# Tunnelling rate of a Kohn–Sham s orbital: potential tail and HOMO energy

The rate at which a weak static field empties a Kohn–Sham s orbital is fixed by three numbers. The eigenvalue sets the exponent, the charge seen in the tail of the potential enters the power of the field in front of the exponential, and the amplitude of the orbital's tail gives a constant factor.

## Premises and conventions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$.

1. **Orbital.** One electron occupies a normalised, nondegenerate s orbital $\psi_0$, the highest occupied orbital (HOMO) of a spherical Kohn–Sham potential $v(r)$. The potential is continuous for $r>0$, tends to $-\infty$ at the nucleus and vanishes at infinity. The eigenvalue is $\varepsilon=-I_p<0$. Thus $I_p$ is the binding energy in the potential at hand, whichever functional produced it.
2. **Tail.** There is a charge $Z\ge 0$ such that $v(r)+Z/r$ decays exponentially at large $r$.
3. **Field.** A static uniform field $F>0$ along $z$ adds the potential energy $Fz$, so that the electron escapes towards negative $z$. The potential $v$ is frozen at its ground-state form.
4. **Rate.** The rate $w=-2\,\mathrm{Im}\,E$ belongs to the solution of $(-\tfrac12\nabla^2+v+Fz)\psi=E\psi$ that has outgoing waves at large distance and goes over into $\psi_0$ as $F\to0$.
5. **Weak field.** The rate is evaluated in the limit $F\to0$ at fixed $v$.

Three abbreviations recur:

$$\kappa=\sqrt{2I_p},\qquad \nu=\frac{Z}{\kappa},\qquad f=\frac{F}{\kappa^3}. \tag{1}$$

The sign $\simeq$ means that the ratio of the two sides tends to one in the limit concerned. The dimensionless amplitude $A>0$ is defined by the form of the field-free orbital at large $r$, which is derived in Step 1:

$$\psi_0\simeq\frac{A\,\kappa^{3/2}}{\sqrt{4\pi}}\,(\kappa r)^{\nu-1}e^{-\kappa r}. \tag{2}$$

## Statement

**Rate.** Under premises 1 to 5,

$$w\simeq A^2 I_p\left(\frac{2\kappa^3}{F}\right)^{2Z/\kappa-1}\exp\left(-\frac{2\kappa^3}{3F}\right). \tag{3}$$

For the ground state of the hydrogen atom this is

$$w_{\mathrm H}\simeq\frac{4}{F}\exp\left(-\frac{2}{3F}\right). \tag{4}$$

**Dependence on the tail.** At fixed $I_p$, $A$ and $F$, a change $\delta Z$ of the tail charge multiplies the rate by a power of the field:

$$\frac{w(Z+\delta Z)}{w(Z)}\simeq\left(\frac{2\kappa^3}{F}\right)^{2\,\delta Z/\kappa}. \tag{5}$$

**Dependence on the HOMO energy.** At fixed $Z$, $A$ and $F$, the logarithmic derivative of the expression (3) is

$$\frac{\partial\ln w}{\partial I_p}=-\frac{2\kappa}{F}\left[1+f\left(\nu\ln\frac{2}{f}-3\nu+\frac12\right)\right]. \tag{6}$$

To first order in an error $\delta I_p=-\delta\varepsilon$ and to leading order in the field, therefore,

$$\delta\ln w\simeq-\frac{2\kappa}{F}\,\delta I_p. \tag{7}$$

For two potentials with decay constants $\kappa$ and $\tilde\kappa$, whatever their tail charges and amplitudes,

$$\lim_{F\to0}F\ln\frac{\tilde w}{w}=-\frac23\left(\tilde\kappa^3-\kappa^3\right). \tag{8}$$

**Barrier suppression.** With the level held at its field-free energy $-I_p$, a classically forbidden shell encloses the nucleus for $F<F_b$ and is open for $F>F_b$, where

$$F_b=\max_{r>0}\frac{I_p+v(r)}{r},\qquad F_b=\frac{I_p^2}{4Z}\quad\text{for } v=-\frac Zr,\ Z>0. \tag{9}$$

## Proof

The Schrödinger equation separates in the region where the potential has its Coulomb form. The separated solution is matched to the field-free orbital at a point far from the nucleus but well inside the barrier. It is then continued through the barrier, and the outgoing flux gives the rate.

### Step 1. The tail of the field-free orbital

Write $\psi_0=u(r)/(\sqrt{4\pi}\,r)$. The radial equation is

$$u''=\left(\kappa^2+2v\right)u,\qquad u(0)=0, \tag{10}$$

and at large $r$ premise 2 reduces it to $u''=(\kappa^2-2Z/r)u$. The trial form $u=r^s e^{-\kappa r}$ has

$$\frac{u''}{u}=\kappa^2-\frac{2\kappa s}{r}+\frac{s(s-1)}{r^2}.$$

The terms in $1/r$ agree if $s=Z/\kappa=\nu$. The remaining term in $1/r^2$ is integrable at infinity and produces a correction of relative order $1/r$. The decaying solution is therefore proportional to $r^\nu e^{-\kappa r}$ at large $r$, which is (2). The constant $A$ follows from the normalisation of the whole orbital and carries the information about the inner part of $v$.

### Step 2. Separation in parabolic coordinates

Introduce $\xi=r+z$, $\eta=r-z$ and the azimuth $\varphi$. Then $r=(\xi+\eta)/2$ and $z=(\xi-\eta)/2$, and the direction of escape is that of large $\eta$ at small $\xi$. The field preserves the axial symmetry, so $\psi$ is independent of $\varphi$ and

$$\nabla^2\psi=\frac{4}{\xi+\eta}\left[\partial_\xi(\xi\,\partial_\xi\psi)+\partial_\eta(\eta\,\partial_\eta\psi)\right].$$

Put $v=-Z/r$ and $E=-\kappa^2/2$; Step 7 accounts for the change of $E$ caused by the field. In the scaled coordinates $y=\kappa\xi$ and $x=\kappa\eta$, the Schrödinger equation multiplied by $-(\xi+\eta)/(2\kappa)$ reads

$$\partial_y(y\,\partial_y\psi)+\partial_x(x\,\partial_x\psi)+\left[\nu-\frac{x+y}{4}+\frac{f\,(x^2-y^2)}{4}\right]\psi=0. \tag{11}$$

Since $r\ge x/(2\kappa)$, premise 2 makes (11) valid at large $x$ for every $y\ge0$, up to terms that are exponentially small in $x$.

Equation (11) is a sum of a part in $y$ and a part in $x$. Expand

$$\psi=\sum_{n\ge0} g_n(y)\,\frac{\chi_n(x)}{\sqrt x}$$

in the real orthonormal eigenfunctions of the Sturm–Liouville problem

$$(y\,g_n')'+\left(\mu_n-\frac y4-\frac{f y^2}{4}\right)g_n=0,\qquad \int_0^\infty g_n g_m\,dy=\delta_{nm}, \tag{12}$$

with $g_n$ regular at $y=0$ and decaying at infinity. At $f=0$ the substitution $g_n=e^{-y/2}L_n(y)$ turns (12) into Laguerre's equation, so $L_n$ is the Laguerre polynomial and $\mu_n=n+\tfrac12$. These functions confine $y$ to values of order one, and the term $fy^2/4$ shifts $\mu_n$ by $O(f)$.

The identity $[x(\chi/\sqrt x)']'=\sqrt x\,[\chi''+\chi/(4x^2)]$ gives the equation of each channel:

$$\chi_n''=Q\,\chi_n,\qquad Q(x)=\frac{1-fx}{4}-\frac{b_n}{x}-\frac{1}{4x^2},\qquad b_n=\nu-\mu_n. \tag{13}$$

For the lowest channel write $\chi=\chi_0$ and $b=b_0$. As $f\to0$,

$$g_0=e^{-y/2},\qquad b=\nu-\tfrac12. \tag{14}$$

The barrier is the interval in which $Q>0$. It ends at the outer turning point $x_t=1/f-4b+O(f)$.

### Step 3. The rate as a flux

The density of the state $\psi e^{-iEt}$ decays as $e^{-wt}$. By the continuity equation, $w$ is the outward flux through a surface divided by the probability enclosed. Take a paraboloid of constant $\eta$ just beyond the barrier. As $F\to0$ the enclosed probability tends to the norm of $\psi_0$, which is one.

The scale factors of the parabolic coordinates are

$$h_\xi=\frac12\sqrt{\frac{\xi+\eta}{\xi}},\qquad h_\eta=\frac12\sqrt{\frac{\xi+\eta}{\eta}},\qquad h_\varphi=\sqrt{\xi\eta}.$$

The normal component of the current is $h_\eta^{-1}\,\mathrm{Im}(\psi^*\partial_\eta\psi)$, the surface element is $h_\xi h_\varphi\,d\xi\,d\varphi$, and $h_\xi h_\varphi/h_\eta=\eta$. Hence

$$w\simeq2\pi\int_0^\infty\eta\,\mathrm{Im}(\psi^*\partial_\eta\psi)\,d\xi=\frac{2\pi}{\kappa}\sum_n\mathrm{Im}(\chi_n^*\chi_n'). \tag{15}$$

The second form uses $d\xi=dy/\kappa$ and the orthonormality of the $g_n$, by which the channels contribute without cross terms.

### Step 4. Matching to the orbital

Choose a matching point $x_0$ with

$$1\ll x_0\ll f^{-1/2}. \tag{16}$$

Such a point exists by premise 5; the choice $x_0=f^{-1/4}$ meets both conditions as $f\to0$. The first inequality allows the use of (2) and (11). The second allows the field to be dropped for $x\le x_0$: it lowers the local decay constant $\sqrt Q$ by $fx/4$, and so changes the logarithm of the wave function by $fx_0^2/8$, which tends to zero. At $x_0$, therefore, $\psi\simeq\psi_0$.

In the scaled coordinates $\kappa r=(x+y)/2$, and (2) becomes

$$\psi_0\simeq\frac{A\kappa^{3/2}}{\sqrt{4\pi}}\left(\frac{x+y}{2}\right)^{\nu-1}e^{-y/2}\,e^{-x/2}.$$

For $y$ of order one and large $x$, the factor $(x+y)^{\nu-1}$ equals $x^{\nu-1}$ up to a relative correction of order $1/x$. The dependence on $y$ is then that of $g_0$, and projection on $g_0$ gives

$$\chi(x_0)\simeq B\,x_0^{\,b}\,e^{-x_0/2},\qquad B=\frac{2^{1-\nu}A\,\kappa^{3/2}}{\sqrt{4\pi}}. \tag{17}$$

The channels with $n\ge1$ are fed by the correction terms, so their amplitudes at $x_0$ vanish relative to (17) in the limit.

### Step 5. Continuation through the barrier

The Wentzel–Kramers–Brillouin (WKB) solutions of (13) apply where $|Q'|\ll|Q|^{3/2}$. This holds from $x_0$ outwards, except in a neighbourhood of $x_t$ whose width is of order $f^{-1/3}$. That width is small compared with $x_t$, so within it $Q\simeq f(x_t-x)/4$, and (13) is Airy's equation in the variable $t=(f/4)^{1/3}(x_t-x)$.

The outgoing solution is $\mathrm{Bi}(t)+i\,\mathrm{Ai}(t)$. Its asymptotic forms are

$$\frac{e^{\frac23t^{3/2}}}{\sqrt\pi\,t^{1/4}}\quad(t\to+\infty),\qquad \frac{e^{i\left(\frac23|t|^{3/2}+\frac\pi4\right)}}{\sqrt\pi\,|t|^{1/4}}\quad(t\to-\infty).$$

The two forms have the same coefficient, so the WKB solutions on the two sides share one constant $N$:

$$\chi\simeq\frac{N}{Q^{1/4}}\exp\left(\int_x^{x_t}\!\sqrt Q\,dx'\right)\quad(x<x_t),$$

$$\chi\simeq\frac{N}{|Q|^{1/4}}\exp\left(i\int_{x_t}^{x}\!\sqrt{|Q|}\,dx'+\frac{i\pi}{4}\right)\quad(x>x_t).$$

The second expression carries the current $\mathrm{Im}(\chi^*\chi')=|N|^2$. The first, evaluated at $x_0$, fixes $N=\chi(x_0)\,Q(x_0)^{1/4}e^{-S}$, where

$$S=\int_{x_0}^{x_t}\sqrt Q\,dx.$$

By (16), $Q(x_0)\to\tfrac14$, and therefore

$$\mathrm{Im}(\chi^*\chi')\simeq\tfrac12\,\chi(x_0)^2\,e^{-2S}. \tag{18}$$

### Step 6. The barrier integral

Because $S$ stands in an exponent, it is needed up to terms that vanish in the limit. Expand the root about its first term:

$$\sqrt Q=\frac12\sqrt{1-fx}-\frac{b}{x\sqrt{1-fx}}+O\!\left(\frac{1}{x^2(1-fx)^{3/2}}\right).$$

Use this expansion up to a fixed distance before the turning point, chosen large compared with $|b|$. The remainder integrates to $O(1/x_0)+O(f^{1/2})$. In the last stretch, whose length is of order one, $\sqrt Q$ and the two terms kept each contribute $O(f^{1/2})$. The two terms may thus be integrated from $x_0$ to $1/f$ with an error that tends to zero.

The first term gives

$$\frac12\int_{x_0}^{1/f}\sqrt{1-fx}\,dx=\frac{(1-fx_0)^{3/2}}{3f}=\frac1{3f}-\frac{x_0}{2}+O(fx_0^2).$$

In the second, substitute $\sigma=\sqrt{1-fx}$, with $\sigma_0=\sqrt{1-fx_0}$:

$$\int_{x_0}^{1/f}\frac{dx}{x\sqrt{1-fx}}=\int_0^{\sigma_0}\frac{2\,d\sigma}{1-\sigma^2}=\ln\frac{(1+\sigma_0)^2}{fx_0}=\ln\frac{4}{fx_0}+O(fx_0).$$

Together they yield

$$e^{-2S}\simeq\left(\frac{4}{fx_0}\right)^{2b}e^{x_0}\,e^{-2/(3f)}. \tag{19}$$

The exponential in $1/f$ comes from the triangular barrier formed by the binding energy and the field. The power comes from the term $b/x$, which contains the tail charge and whose integral grows logarithmically with the length of the barrier.

### Step 7. The rate

Insert (17) and (19) into (18). The factors $x_0^{2b}$ and $e^{-x_0}$ in $\chi(x_0)^2$ cancel those in (19), so the matching point drops out:

$$\mathrm{Im}(\chi^*\chi')\simeq\frac{B^2}{2}\left(\frac4f\right)^{2b}e^{-2/(3f)}.$$

With $2b=2\nu-1$ and $B^2=2^{2-2\nu}A^2\kappa^3/(4\pi)$, the flux (15) of the lowest channel is

$$w\simeq\frac{A^2\kappa^2}{4}\,2^{2-2\nu}\left(\frac4f\right)^{2\nu-1}e^{-2/(3f)}=\frac{A^2\kappa^2}{2}\left(\frac2f\right)^{2\nu-1}e^{-2/(3f)}.$$

Since $\kappa^2/2=I_p$, this is (3). Four contributions were left out on the way, and each vanishes in the limit.

- A channel with $n\ge1$ has $b_n=b-n$. By (19) its barrier factor is smaller than that of the lowest channel by $(fx_0/4)^{2n}$, and by Step 4 it also starts with a smaller amplitude.
- The shift of $\mu_0$ by $O(f)$ changes $b$ by the same order, and hence $\ln w$ by $O(f\ln f)$.
- The first-order Stark shift is zero, because $\psi_0$ is nondegenerate and has definite parity. The second-order shift changes $\kappa$ by $O(F^2)$, and hence the exponent $2\kappa^3/(3F)$ by $O(F)$.
- The imaginary part of $E$ is $-w/2$, which by (3) vanishes faster than any power of $F$.

For hydrogen, $v=-1/r$ and $\psi_0=e^{-r}/\sqrt\pi$. Thus $I_p=\tfrac12$ and $\kappa=Z=\nu=1$, and comparison with (2) gives $A=2$. The prefactor in (3) is $4\cdot\tfrac12\cdot(2/F)=4/F$, which proves (4).

### Step 8. Dependence on the tail and on the eigenvalue

The logarithm of the expression (3) is

$$\ln w=2\ln A+\ln I_p+\left(\frac{2Z}{\kappa}-1\right)\ln\frac{2\kappa^3}{F}-\frac{2\kappa^3}{3F}. \tag{20}$$

It is linear in $Z$, with slope $(2/\kappa)\ln(2\kappa^3/F)$, which proves (5). The slope is positive for $f<2$: at a given eigenvalue and amplitude, a more attractive tail raises the rate.

For the derivative with respect to $I_p$, use $d\kappa/dI_p=1/\kappa$ and $1/I_p=2/\kappa^2$. Term by term,

$$\frac{\partial\ln w}{\partial I_p}=\frac{2}{\kappa^2}-\frac{2Z}{\kappa^3}\ln\frac{2\kappa^3}{F}+\frac{3}{\kappa^2}\left(\frac{2Z}{\kappa}-1\right)-\frac{2\kappa}{F}.$$

Taking out the factor $-2\kappa/F=-2/(\kappa^2f)$ gives (6). The bracket in (6) tends to one as $f\to0$, which gives (7). If the change of potential that moves the eigenvalue also changes $A$ or $Z$, it adds to $\delta\ln w$ a constant or a multiple of $\ln F$, and the leading term (7) is unaffected.

Finally, multiply (20) by $F$. The first three terms tend to zero, so $F\ln w\to-\tfrac23\kappa^3$. The difference of this limit for two potentials is (8). A HOMO that lies too high therefore gives a rate that is too large by a factor growing exponentially in $1/F$. An error in the tail charge contributes a power of $F$ and cannot cancel this factor as $F\to0$.

### Step 9. Barrier suppression

On a sphere of radius $r$ the potential energy $v(r)+Fz$ is lowest on the negative $z$ axis, where it equals $v(r)-Fr$. The whole sphere is classically forbidden at the energy $-I_p$ if $v(r)-Fr>-I_p$, that is, if

$$F<\frac{I_p+v(r)}{r}.$$

By premise 1 the right side is negative near the nucleus and tends to zero from above at infinity, so it has a finite positive maximum $F_b$. For $F<F_b$ a forbidden shell surrounds the nucleus. For $F>F_b$ the entire negative $z$ axis is classically allowed. This proves the first part of (9).

For $v=-Z/r$ the function to be maximised is $I_p/r-Z/r^2$. Its derivative vanishes at $r=2Z/I_p$, where its value is

$$F_b=\frac{I_p^2}{2Z}-\frac{I_p^2}{4Z}=\frac{I_p^2}{4Z}.$$

In scaled form this is $f=1/(16\nu)$, so the limit of premise 5 lies on the side $F\ll F_b$. For $Z=0$ the field $F_b$ has to be found from the first part of (9).

## Illustration: the hydrogen atom with the exact and the LDA potential

### The exact potential

A one-electron system is its own Kohn–Sham system, since its wave function is a single orbital that yields its density. The exact exchange–correlation potential therefore cancels the Hartree potential, with or without the field, and $v=-1/r$ satisfies premise 3. The eigenvalue is $-\tfrac12$, the rate is (4), and (9) gives $F_b=1/16$.

### An LDA model

For the local density approximation (LDA), assume the following model. The electron is fully spin-polarised, local exchange is kept and correlation is omitted. The potential is built from the density $\rho=(\zeta^3/\pi)e^{-2\zeta r}$, with $\zeta$ chosen to minimise the energy, and is then frozen. All LDA numbers below are those of this model.

The local exchange energy and potential of a fully polarised density are

$$E_x=-\frac34\left(\frac6\pi\right)^{1/3}\int\rho^{4/3}\,d^3r,\qquad v_x=-\left(\frac{6\rho}{\pi}\right)^{1/3}.$$

For the assumed density, $\int\rho^{4/3}d^3r=\tfrac{27}{64}\pi^{-1/3}\zeta$, so $E_x=-c\,\zeta$ with $c=\tfrac{81}{256}(6/\pi^2)^{1/3}$. Poisson's equation gives the Hartree potential

$$v_H=\frac1r-\left(\frac1r+\zeta\right)e^{-2\zeta r},$$

and the Hartree energy is $\tfrac12\int\rho\,v_H\,d^3r=5\zeta/16$. With the kinetic energy $\zeta^2/2$ and the nuclear attraction $-\zeta$, the total energy is

$$E(\zeta)=\frac{\zeta^2}{2}-\zeta+\frac{5\zeta}{16}-c\,\zeta.$$

Its minimum lies at $\zeta=\tfrac{11}{16}+c$, which is 0.9555. The Kohn–Sham potential $-1/r+v_H+v_x$ is

$$v(r)=-\left(\frac1r+\zeta\right)e^{-2\zeta r}-\zeta\left(\frac{6}{\pi^2}\right)^{1/3}e^{-2\zeta r/3}. \tag{21}$$

The Hartree potential cancels the nuclear attraction at large $r$, and the local exchange potential decays with the cube root of the density. The potential (21) thus satisfies premise 2 with $Z=0$.

For $Z=0$ the amplitude $A$ can be written as an integral over the orbital. Equation (10) implies

$$\frac{d}{dr}\left(u'\sinh\kappa r-\kappa u\cosh\kappa r\right)=2\,v\,u\,\sinh\kappa r.$$

The bracket vanishes at $r=0$. At infinity, where $u\simeq A\sqrt\kappa\,e^{-\kappa r}$, it tends to $-A\kappa^{3/2}$. Therefore

$$A=-\frac{2}{\kappa^{3/2}}\int_0^\infty v(r)\,u(r)\sinh\kappa r\,dr. \tag{22}$$

Equation (10) with the potential (21) is solved by the Rayleigh–Ritz method in the functions $r^ke^{-3r/2}$, $k=1,\dots,10$. All matrix elements, and the integral (22), reduce to $\int_0^\infty r^me^{-sr}dr=m!/s^{m+1}$. The lowest eigenvalue is −0.2438 hartree, so that $\kappa$ is 0.6983, and the amplitude $A$ is 3.85. Twelve functions give −0.2438 hartree and 3.85.

The binding energy of the model is 6.63 eV, against 13.6 eV for the exact potential. The error $\delta I_p$ is −0.256 hartree. The maximum in (9) lies at a radius of 3.88 bohr and gives a suppression field of 0.0450 atomic units, below the value $1/16$ of the exact potential.

### Comparison of the rates

With $Z=0$, equation (3) becomes

$$w_{\mathrm{LDA}}\simeq A^2I_p\,\frac{F}{2\kappa^3}\exp\left(-\frac{2\kappa^3}{3F}\right),$$

where $A$, $I_p$ and $\kappa$ now denote the values of the model. Division by (4) splits the error into three parts:

$$\ln\frac{w_{\mathrm{LDA}}}{w_{\mathrm H}}=\underbrace{\frac{2(1-\kappa^3)}{3F}}_{\Delta_{\mathrm{exp}}}+\underbrace{\ln\frac{F^2}{4\kappa^3}}_{\Delta_{\mathrm{pow}}}+\underbrace{\ln\frac{A^2I_p}{2}}_{\Delta_{\mathrm{amp}}}.$$

The last part is independent of the field and equals 0.59. The table evaluates the leading-order formulas at three fields, all below both suppression fields. The atomic unit of field is 514 V/nm, and that of rate is 4.13 × 10¹⁶ s⁻¹.

| $F$ (a.u.) | $w_{\mathrm H}$ (s⁻¹) | $w_{\mathrm{LDA}}$ (s⁻¹) | $\Delta_{\mathrm{exp}}$ | $\Delta_{\mathrm{pow}}$ | $w_{\mathrm{LDA}}/w_{\mathrm H}$ |
|---|---|---|---|---|---|
| 0.01 | 1.8 × 10⁻¹⁰ | 3.0 × 10⁵ | 44.0 | -9.5 | 1.6 × 10¹⁵ |
| 0.02 | 2.8 × 10⁴ | 5.2 × 10¹⁰ | 22.0 | -8.1 | 1.9 × 10⁶ |
| 0.03 | 1.2 × 10⁹ | 3.4 × 10¹² | 14.7 | -7.3 | 2800 |

The linear rule (7), taken at the hydrogen value $\kappa=1$, predicts a change of $\ln w$ by 25.6 at the middle field. At every field it is 1.17 times the finite change $\Delta_{\mathrm{exp}}$. It exceeds that change because the slope $2\kappa/F$ falls as the binding energy decreases.

The two defects of the model potential act in opposite directions. The raised eigenvalue increases the rate through $\Delta_{\mathrm{exp}}$, while the missing Coulomb tail decreases it: by (5), setting $Z=1$ at the model's eigenvalue and amplitude would multiply its rate by 1.8 × 10⁵ at the lowest field. At all three fields the eigenvalue term outweighs the power term, so the LDA model ionises faster than the hydrogen atom, and the ratio of the rates is largest at the weakest field.

How much of the error from the eigenvalue does the missing tail offset as the field varies? The plot shows the leading-order $\ln(w_{\mathrm{LDA}}/w_{\mathrm H})$ and its three parts at fields below both suppression fields, with the model's $\kappa$ fixed at 0.6983 and its $A$ at 3.85. Towards weak fields $\Delta_{\mathrm{exp}}$ grows as $1/F$, while $\Delta_{\mathrm{pow}}$ falls only logarithmically and $\Delta_{\mathrm{amp}}$ stays at 0.59, so the tail offsets an ever smaller share of that error.

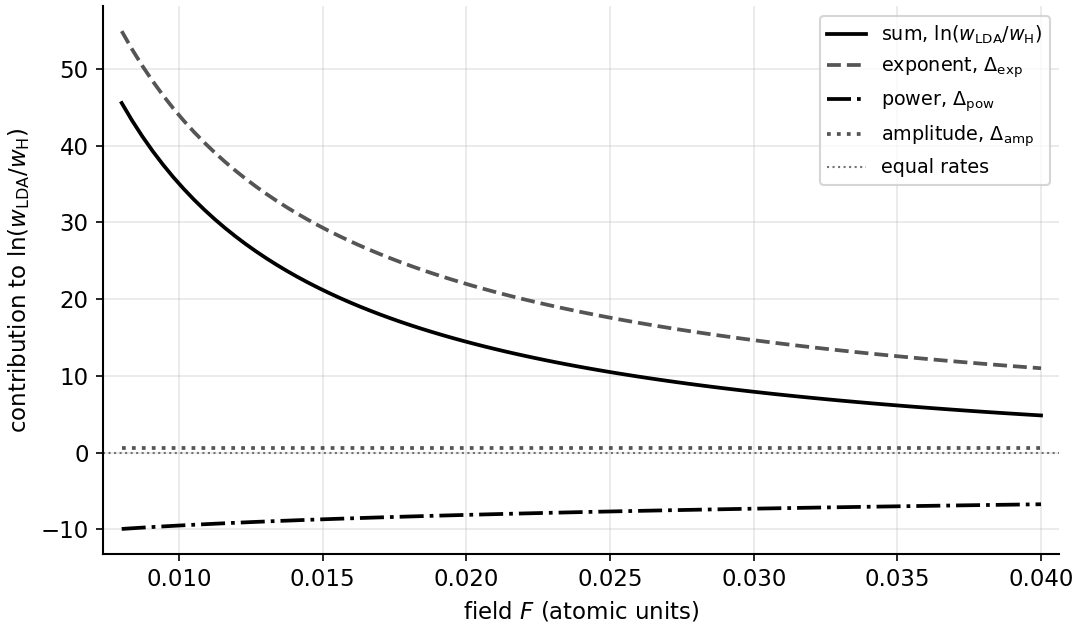

